# Elastic isotropy in the thermal buckling bounds of a silicon wafer

## Statement

**Model and conventions.** A flat (001) silicon disc of radius $R$ and thickness $h$ has the temperature

$$T(r)=T_c+\Delta T\,\frac{r^2}{R^2},$$

uniform through the thickness. A hot edge has $\Delta T>0$, a hot centre $\Delta T<0$. The disc is free of edge forces, supports and weight, and it is stress-free at uniform temperature. It is linearly elastic, with stiffnesses and expansion coefficient $\alpha$ that are uniform over the disc. Thin-plate theory with small slopes applies. Tensile stress is positive, and $x$, $y$ lie along [100] and [010].

The buckling difference is the smallest $|\Delta T|$, for a given sign of $\Delta T$, at which the flat state ceases to be a minimum of the energy.

**Isotropic result.** With Poisson's ratio $\nu$, quadratic trial shapes give the upper bounds

$$\Delta T_0=\frac{4h^2}{(1+\nu)\,\alpha R^2}\quad\text{(hot edge, saddle)},\qquad
\Delta T_0'=\frac{4h^2}{(1-\nu)\,\alpha R^2}\quad\text{(hot centre, dish)}.$$

**The assumption examined.** These formulas take the elastic response to be the same in every direction of the wafer plane. The assumption enters twice: in the thermal stress, where one Young's modulus links strain to stress, and in the bending energy, where one shear stiffness serves every orientation of the saddle.

**The correction.** A cubic crystal cut on (001) has two in-plane shear stiffnesses,

$$G_1=\frac{C_{11}-C_{12}}{2},\qquad G_2=C_{44}.$$

Define their mean and relative contrast,

$$G=\frac{G_1+G_2}{2},\qquad \eta=\frac{G_2-G_1}{G_2+G_1}.$$

Let $\psi$ be the angle between [100] and a principal curvature axis of the saddle. To first order in $\eta$ the hot-edge bound becomes

$$\boxed{\Delta T(\psi)=\Delta T_0\,(1-\eta\cos 4\psi)}$$

while the hot-centre bound has no first-order correction. Here $\nu$ belongs to the isotropic plate whose stiffness is the average of the crystal's over all in-plane directions. For $\eta>0$ the lowest hot-edge bound has $\psi=0$, with the principal curvatures along ⟨100⟩, and the correction is $-\eta\,\Delta T_0$.

## Size for a 450 mm wafer

The wafer has a diameter of 450 mm, a thickness of 0.925 mm and an edge at 1000 °C. The expansion coefficient is an assumed 4.4 ppm/K. The compiled stiffnesses (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model assumes that they hold at the wafer's temperature. The differences and stresses below are therefore results of this model.

The two shear stiffnesses are $G_1=$ 50.9 GPa and $G_2=$ 79.5 GPa. They give $\eta=$ 0.220, and the averaged plate has $\nu=$ 0.161.

| Trial shape | Isotropic bound (K) | To first order in $\eta$ (K) | All orders in $\eta$ (K) |
|---|---|---|---|
| Hot edge, saddle along ⟨100⟩ | 13.2 | 10.3 | 10.6 |
| Hot edge, saddle along ⟨110⟩ | 13.2 | 16.2 | 16.6 |
| Hot centre, dish | 18.3 | 18.3 | 18.8 |

For the hot edge, the first correction is −2.91 K, or 22.0 percent of the isotropic bound in magnitude. The higher orders return 0.304 K. With all orders included, the flat state of the model is unstable once the centre is colder than 989.4 °C.

## Proof

### 1. In-plane stiffness of the crystal

The faces of the wafer carry no normal stress. Setting $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-C_{12}(\varepsilon_{xx}+\varepsilon_{yy})/C_{11}$. Eliminating this strain leaves the plane-stress stiffnesses

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},\qquad Q_{66}=C_{44}.$$

With $B=(Q_{11}+Q_{12})/2$ and the engineering shear strain $\gamma_{xy}$, the elastic energy per volume is

$$\tfrac12\left[B(\varepsilon_{xx}+\varepsilon_{yy})^2+G_1(\varepsilon_{xx}-\varepsilon_{yy})^2+G_2\gamma_{xy}^2\right].$$

A rotation of the axes by $\chi$ leaves $\varepsilon_{xx}+\varepsilon_{yy}$ unchanged and turns the pair $(\varepsilon_{xx}-\varepsilon_{yy},\gamma_{xy})$ through $2\chi$. Averaging the energy over $\chi$ therefore keeps $B$ and replaces both $G_1$ and $G_2$ by $G$. The averaged plate is isotropic, with

$$B=\frac{E}{2(1-\nu)},\qquad G=\frac{E}{2(1+\nu)},\qquad \nu=\frac{B-G}{B+G}.$$

### 2. Thermal stress: the first place of entry

Let $S_{ij}$ be the inverse of the matrix $Q_{ij}$. Write the stresses with an Airy function $F$:

$$\sigma_{xx}=F_{yy},\qquad \sigma_{yy}=F_{xx},\qquad \sigma_{xy}=-F_{xy}.$$

Equilibrium then holds identically. Compatibility of the total strains, elastic plus thermal, requires

$$S_{11}(F_{xxxx}+F_{yyyy})+(2S_{12}+S_{66})F_{xxyy}=-\alpha\nabla^2T=-\frac{4\alpha\,\Delta T}{R^2}.$$

The right side is constant. Try

$$F=-\frac{\alpha\bar E\,\Delta T}{16R^2}\,(R^2-r^2)^2 .$$

Both $F$ and $\partial F/\partial r$ vanish at $r=R$, so the edge is free of traction. The fourth derivatives of $(R^2-r^2)^2$ are 24, 24 and 8 for $xxxx$, $yyyy$ and $xxyy$. The equation is therefore satisfied when

$$\bar E=\frac{8}{6S_{11}+2S_{12}+S_{66}} .$$

The traction problem of linear elasticity has a unique stress, so this is the solution for the crystal:

$$\sigma_r=\frac{\alpha\bar E\,\Delta T}{4}\left(1-\frac{r^2}{R^2}\right),\qquad
\sigma_\theta=\frac{\alpha\bar E\,\Delta T}{4}\left(1-\frac{3r^2}{R^2}\right),\qquad \sigma_{r\theta}=0 .$$

Anisotropy leaves the form of the field unchanged and alters its modulus. Inverting $Q_{11}=B+G_1$, $Q_{12}=B-G_1$ and $Q_{66}=G_2$ gives

$$S_{11}=\frac1{4B}+\frac1{4G_1},\qquad S_{12}=\frac1{4B}-\frac1{4G_1},\qquad S_{66}=\frac1{G_2},$$

and hence

$$\frac1{\bar E}=\frac1{4B}+\frac18\left(\frac1{G_1}+\frac1{G_2}\right).$$

Inserting $G_1=G(1-\eta)$ and $G_2=G(1+\eta)$ turns this into

$$\frac{E}{\bar E}=1+\frac{1+\nu}{2}\,\frac{\eta^2}{1-\eta^2}.$$

The terms linear in $\eta$ cancel, so the thermal stress has no first-order correction.

### 3. Bending energy: the second place of entry

Take the general quadratic deflection, apart from rigid motions:

$$w=a(x^2+y^2)+b(x^2-y^2)+2c\,xy .$$

Here $a$ is the dish amplitude, $b$ that of the saddle along ⟨100⟩, and $c$ that of the saddle along ⟨110⟩. The second derivatives are $w_{xx}=2(a+b)$, $w_{yy}=2(a-b)$ and $w_{xy}=2c$. They are uniform, so the bending energy is

$$U=\frac{\pi R^2h^3}{24}\left[Q_{11}(w_{xx}^2+w_{yy}^2)+2Q_{12}w_{xx}w_{yy}+4Q_{66}w_{xy}^2\right]
=\frac{2\pi}{3}R^2h^3\left(Ba^2+G_1b^2+G_2c^2\right).$$

In the isotropic plate the two saddles have the common stiffness $G$. In the crystal they do not, and this difference is linear in $\eta$.

### 4. Work of the thermal stress

To second order in the deflection, the thermal stress contributes

$$N=\frac h2\int\left[\sigma_r w_r^2+\sigma_\theta\left(\frac{w_\theta}{r}\right)^2\right]dA ,$$

where the subscripts on $w$ denote derivatives. In-plane displacements quadratic in $w$ add nothing at this order, because the thermal stress is in equilibrium with a free edge and does no work on them.

In polar form $w=r^2(a+b\cos2\theta+c\sin2\theta)$. The angular integrals are

$$\int_0^{2\pi}w_r^2\,d\theta=4\pi r^2(2a^2+b^2+c^2),\qquad
\int_0^{2\pi}\left(\frac{w_\theta}{r}\right)^2d\theta=4\pi r^2(b^2+c^2).$$

The radial integrals of $r^3(1-r^2/R^2)$ and $r^3(1-3r^2/R^2)$ from 0 to $R$ are $R^4/12$ and $-R^4/4$. Together they give

$$N=\frac{\pi}{12}\,h\,\alpha\bar E\,\Delta T\,R^4\,(a^2-b^2-c^2).$$

A hot edge thus drives the saddles and resists the dish. A hot centre does the reverse.

### 5. The bounds

If $U+N=0$ for some trial shape at a difference $\Delta T_t\neq0$, then $U+N<0$ for that shape at every larger difference of the same sign, because $U>0$ is fixed and $N$ is proportional to $\Delta T$. The flat state is then no minimum. Hence $|\Delta T_t|$ is an upper bound on the buckling difference.

For a saddle at angle $\psi$, put $b=A\cos2\psi$ and $c=A\sin2\psi$. Its stiffness is

$$G_1\cos^22\psi+G_2\sin^22\psi=G(1-\eta\cos4\psi).$$

Setting $U+N=0$ gives the hot-edge bound

$$\Delta T(\psi)=\frac{8h^2\,G(1-\eta\cos4\psi)}{\alpha\bar E R^2}
=\Delta T_0\,(1-\eta\cos4\psi)\left[1+\frac{1+\nu}{2}\,\frac{\eta^2}{1-\eta^2}\right].$$

The last step uses $8G/E=4/(1+\nu)$. Expansion to first order in $\eta$ yields the boxed result. For the dish, $U+N=0$ gives

$$|\Delta T|=\frac{8h^2B}{\alpha\bar E R^2}
=\Delta T_0'\left[1+\frac{1+\nu}{2}\,\frac{\eta^2}{1-\eta^2}\right],$$

whose first correction is of second order. Setting $\eta=0$ recovers both isotropic bounds.

The hot-edge bound $\Delta T(\psi)$ is plotted against the orientation of the saddle for the wafer of diameter 450 mm and thickness 0.925 mm, with the compiled stiffnesses and $\alpha=$ 4.4 ppm/K held fixed. It is lowest for principal curvatures along ⟨100⟩ and highest along ⟨110⟩, on either side of the isotropic bound. The first-order curve lies slightly below the full one at every angle.

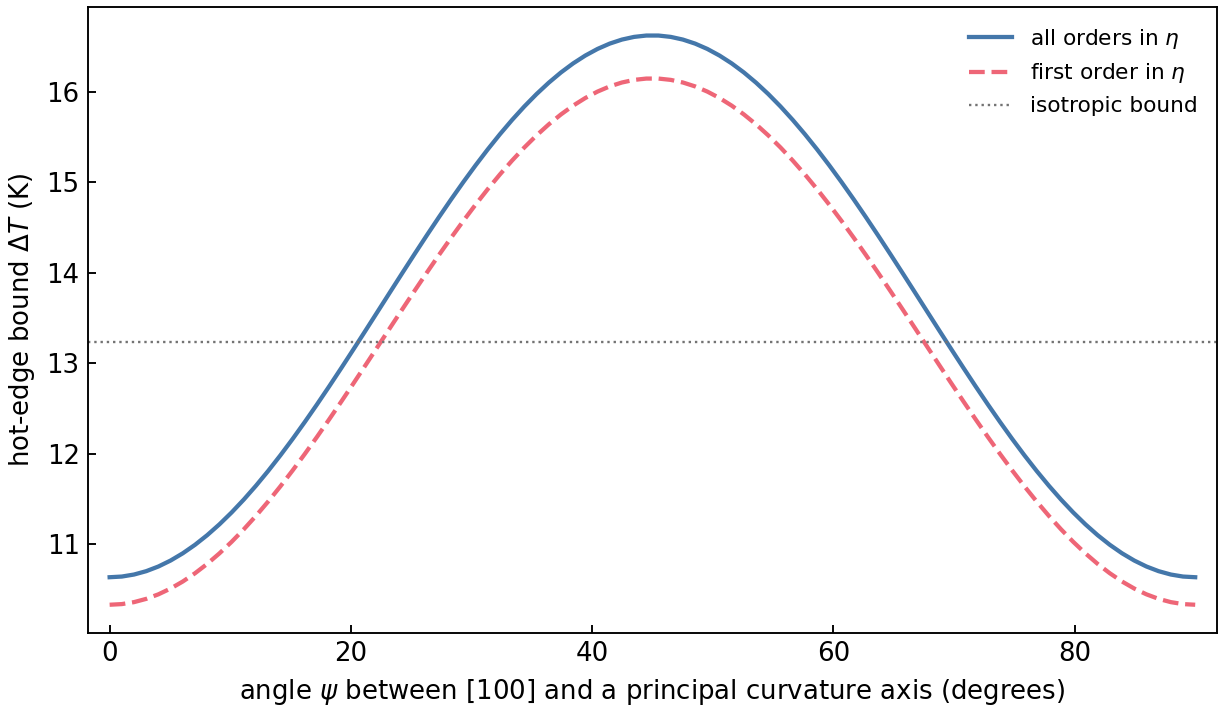

## Consequence for the edge stress

The hoop stress at the edge is $\sigma_\theta(R)=-\alpha\bar E\,\Delta T/2$. At the hot-edge bound for the ⟨100⟩ saddle it becomes

$$\sigma_\theta(R)=-\frac{4G_1h^2}{R^2}=-\frac{4Gh^2}{R^2}\,(1-\eta).$$

Both $\alpha$ and $\bar E$ have cancelled, so for this stress the factor $1-\eta$ holds to all orders. In the wafer model the edge compression at the bound is 3.44 MPa, against 4.41 MPa for the averaged isotropic plate.